Charge Control and the Transit Frequency of a Bipolar Transistor

The transit frequency of a bipolar transistor follows from the charge that the base terminal must supply when the collector current changes. This section derives it for an npn transistor with series resistances. It then shows what a plot of total delay against reciprocal collector current determines.

1. Premises and conventions

Base and collector currents, iB and iC, are positive into the device; the emitter current iE = iB + iC is positive out of it. The internal nodes are b, e and c. They connect to the external terminals through the constant resistances RB, RE and RC. Small signals vary as exp(jωt), and s = jω. The thermal voltage is VT = kT/q, with q the elementary charge.

The premises are:

(a) The transistor is in forward active operation. Its transport current is iT = IS exp(vbe/VT), with IS independent of the collector voltage.

(b) Charge storage is quasi-static. The hole charge that accompanies the injected electrons is QF = τF iT at every instant, with a constant forward transit time τF.

(c) The depletion charges on the base side are Qje(vbe) and Qjc(vbc). Their derivatives at the operating point are the junction capacitances Cje = dQje/dvbe and Cjc = dQjc/dvbc.

(d) The recombination current in the base lead is iT/β0, with constant β0.

(e) The whole of Cjc lies between the internal nodes b and c, and the circuit contains no further capacitances.

2. From charges to a small-signal circuit

The base lead supplies the recombination current and every change of hole charge:

iB = iT/β0 + d(QF + Qje + Qjc)/dt.  (1)

The collector lead carries the transport current. It also supplies the charge −Qjc on the far side of the collector junction:

iC = iT − dQjc/dt.  (2)

Adding the two gives iE = (1 + 1/β0) iT + d(QF + Qje)/dt. The collector depletion charge cancels in the emitter current, as it must for a charge exchanged between base and collector.

Now let each quantity be a constant plus a small signal. At the operating point iT equals the direct collector current IC, because the time derivative in (2) vanishes there. Differentiating premise (a) gives the transconductance

gm = diT/dvbe = IC/VT = q IC/(kT).  (3)

By the chain rule, dQF/dvbe = τF gm. The stored charge therefore acts as a capacitance in parallel with Cje. Define

Cπ = τF gm + Cje and gπ = gm/β0.  (4)

Write v1 for the small-signal voltage from b to e and v2 for that from b to c. With ib and ic for the small-signal terminal currents, equations (1) and (2) become

ib = (gπ + sCπ) v1 + sCjc v2,  (5)
ic = gm v1 − sCjc v2.  (6)

3. Current gain with the output shorted

The current gain h21 = ic/ib is defined with the external collector and emitter joined for small signals. Take their common potential as zero. The emitter current ib + ic raises node e to RE(ib + ic), while the collector current puts node c at −RC ic. Since v2 is the potential of b minus that of c,

v2 = v1 + RE(ib + ic) + RC ic
   = v1 + RE ib + (RE + RC) ic.  (7)

The resistance RB does not appear. It carries the prescribed current ib and changes only the external base voltage, which h21 does not contain.

Let Rs = RE + RC. Substituting (7) into (5) and (6) and collecting the currents gives

(1 − sCjcRE) ib = [gπ + s(Cπ + Cjc)] v1 + sCjcRs ic,  (8)
(1 + sCjcRs) ic + sCjcRE ib = (gm − sCjc) v1.  (9)

To eliminate v1, multiply (8) by gm − sCjc and replace (gm − sCjc)v1 by the left side of (9). With y = gπ + s(Cπ + Cjc), this gives

(1 − sCjcRE)(gm − sCjc) ib = y[(1 + sCjcRs) ic + sCjcRE ib] + sCjcRs(gm − sCjc) ic.

Put the terms in ib on the left and those in ic on the right:

[gm − sCjc − sCjcRE(gm − sCjc + y)] ib = [y + sCjcRs(gm − sCjc + y)] ic.

The sum inside both inner brackets is gm − sCjc + y = gm + gπ + sCπ. Hence

1/h21 = ib/ic = {gπ + s(Cπ + Cjc) + sCjcRs(gm + gπ + sCπ)} / {gm − sCjc − sCjcRE(gm + gπ + sCπ)}.  (10)

Equation (10) is the complete result for the circuit defined by the premises.

4. The low-frequency delay

Expand (10) to first order in s. The numerator is gπ + s n1, where

n1 = Cπ + Cjc + CjcRs(gm + gπ).

The denominator is gm − s d1, where

d1 = Cjc + CjcRE(gm + gπ).

Since 1/(gm − s d1) = 1/gm + s d1/gm² + O(s²), the ratio is

1/h21 = gπ/gm + s(n1/gm + gπ d1/gm²) + O(s²).

With gπ/gm = 1/β0, the coefficient of s is

τ = (Cπ + Cjc)/gm + RsCjc(1 + 1/β0) + (1/β0)[Cjc/gm + RECjc(1 + 1/β0)].  (11)

Now take the limit 1/β0 → 0 at fixed gm. The constant term of 1/h21 vanishes, and so do the corrections in (11):

1/h21 = jωτ + O(ω²), with τ = (Cπ + Cjc)/gm + (RE + RC)Cjc.  (12)

At low frequency |h21| thus follows the line 1/(ωτ). The transit frequency fT is defined here as the frequency at which this line, extended, reaches one. Equivalently,

fT = lim(f→0) f / Im(1/h21) = 1/(2πτ).  (13)

This definition uses the quasi-static premise in the low-frequency limit. It does not require the complete circuit to have unit gain at fT.

Insert Cπ = τF gm + Cje and 1/gm = kT/(q IC) into (12). The result is

1/(2πfT) = τF + [kT/(q IC)](Cje + Cjc) + (RE + RC)Cjc.  (14)

The first term is the time τF = QF/IC associated with the injected carriers. The second is the time to charge both junction capacitances through the resistance 1/gm. The third arises because the collector current shifts the voltage across Cjc through RE and RC. This last term is independent of IC when the resistances and Cjc are constant.

5. What the extrapolation separates

Let u = 1/IC. If τF, Cje, Cjc, RE, RC and T are constant over the measured interval, (14) is a straight line:

τ(u) = τ∞ + Su,  (15)
S = (kT/q)(Cje + Cjc),  (16)
τ∞ = τF + (RE + RC)Cjc.  (17)

Two delays τ1 and τ2 at different reciprocal currents u1 and u2 determine the line:

S = (τ2 − τ1)/(u2 − u1), τ∞ = τ1 − Su1.  (18)

Extrapolation to u = 0 therefore removes the part of the junction charging time that is proportional to 1/IC. The part charged through RE and RC remains in the intercept. The transit time follows after a subtraction,

τF = τ∞ − (RE + RC)Cjc,  (19)

which requires separate knowledge of RE + RC and Cjc. The slope supplies the sum Cje + Cjc and does not divide it between the junctions.

The effect of a bias-dependent Cje can be found from the same equation. Keep the other parameters constant and let V be the direct base–emitter voltage between the internal nodes. Premise (a) gives V = −VT ln(ISu), so dV/du = −VT/u. Differentiating τ = τ∞ + VTu[Cje(V) + Cjc] yields

dτ/du = VT(Cje + Cjc) − VT² dCje/dV.

The tangent at u meets the axis u = 0 at

τ − u dτ/du = τ∞ + (VT²/IC) dCje/dV.  (20)

A capacitance that rises with forward bias therefore raises the tangent intercept above τ∞.

For a one-sided abrupt junction in the depletion approximation, the depletion width is proportional to √ψ. Here ψ is the built-in potential minus V. Since Cje is inversely proportional to this width, Cje ∝ ψ^(−1/2). With dψ/dV = −1,

dCje/dV = Cje/(2ψ).  (21)

6. Numerical illustration: an implanted-base silicon transistor

Consider a model transistor with an implanted silicon base at T = 300 K and a collector current density of 0.1 mA/µm², referred to the emitter area. The assumed emitter area is 5 µm², so IC = 0.500 mA. Further assumed parameters are τF = 8 ps, RE = 20 Ω and RC = 60 Ω. The limit 1/β0 → 0 is used first.

The junction capacitances follow from the parallel-plate relation C = εrε0A/W, where A is the junction area and W the depletion width. The compiled static dielectric constant of silicon is εr = 11.7 (Ioffe Institute). The assumed depletion widths are 30 nm at the emitter and 200 nm at the collector, and the assumed collector junction area is 15 µm². Thus

Cje = 17.3 fF,
Cjc = 7.77 fF.

The thermal voltage is VT = 25.9 mV, and gm = 19.3 mS. The terms of (14) are

transit time: τF = 8 ps,
charging through 1/gm: (VT/IC)(Cje + Cjc) = 1.29 ps,
charging through RE + RC: (RE + RC)Cjc = 0.622 ps.

Their sum is τ = 9.92 ps, so

fT = 1/(2πτ) = 16.1 GHz.

The transit time is the largest of the three terms and makes up 80.7 percent of the total delay.

The extrapolation can be tested with the complete ratio (10), without its low-frequency expansion. Evaluate Im(1/h21)/ω at 0.5 GHz for two current densities, holding the assumed parameters fixed:

at 0.1 mA/µm²: 9.916 ps,
at 0.05 mA/µm²: 11.21 ps.

The line through these two delays has slope S = 0.647 ps·mA. Dividing by VT gives Cje + Cjc = 25.0 fF. Its intercept is

τ∞ = 8.62 ps.

Subtracting (RE + RC)Cjc leaves τF = 8.00 ps, in agreement with the assumed transit time. Reading the intercept itself as τF would overstate the transit time by 0.622 ps.

The straight line of total delay meets the axis u = 0 above the level of τF, and the gap is the resistive charging time (RE + RC)Cjc. The plot shows (14) against u = 1/IC in the limit 1/β0 → 0, with the temperature, τF, the resistances and the junction capacitances held at the values above. The two delays obtained from the complete ratio (10) at 0.5 GHz lie on this line.

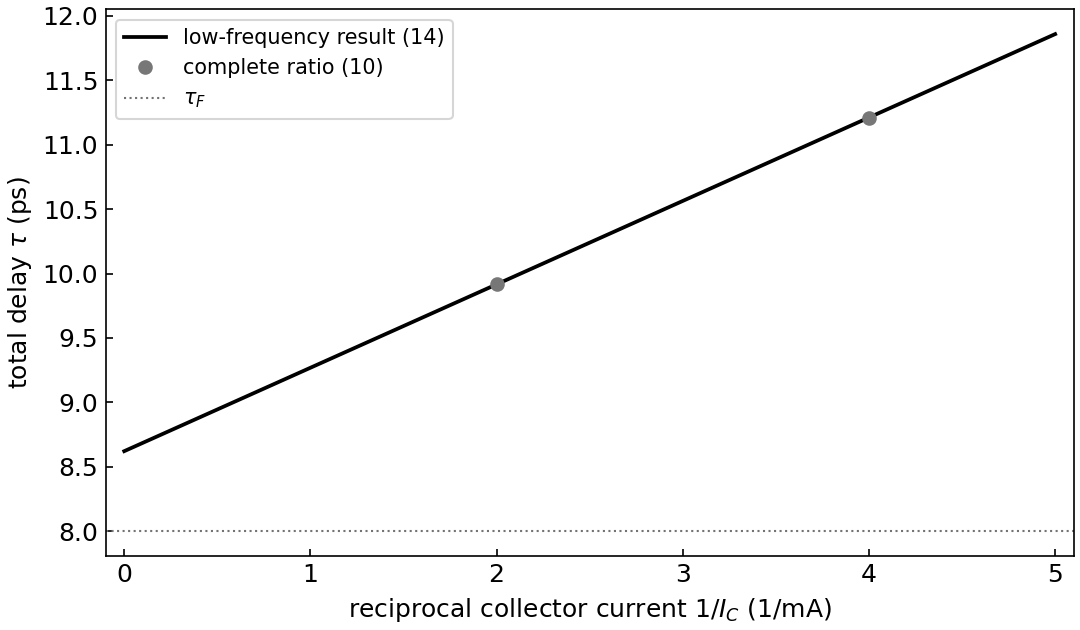

Two corrections can be evaluated within the model. With an assumed β0 = 100, the terms containing 1/β0 in (11) add 11.8 fs to the delay. With an assumed ψ = 0.2 V at the emitter junction, (20) and (21) raise the tangent intercept at the operating current by 57.7 fs. Both corrections are smaller than the resistive charging time that must be subtracted from the intercept.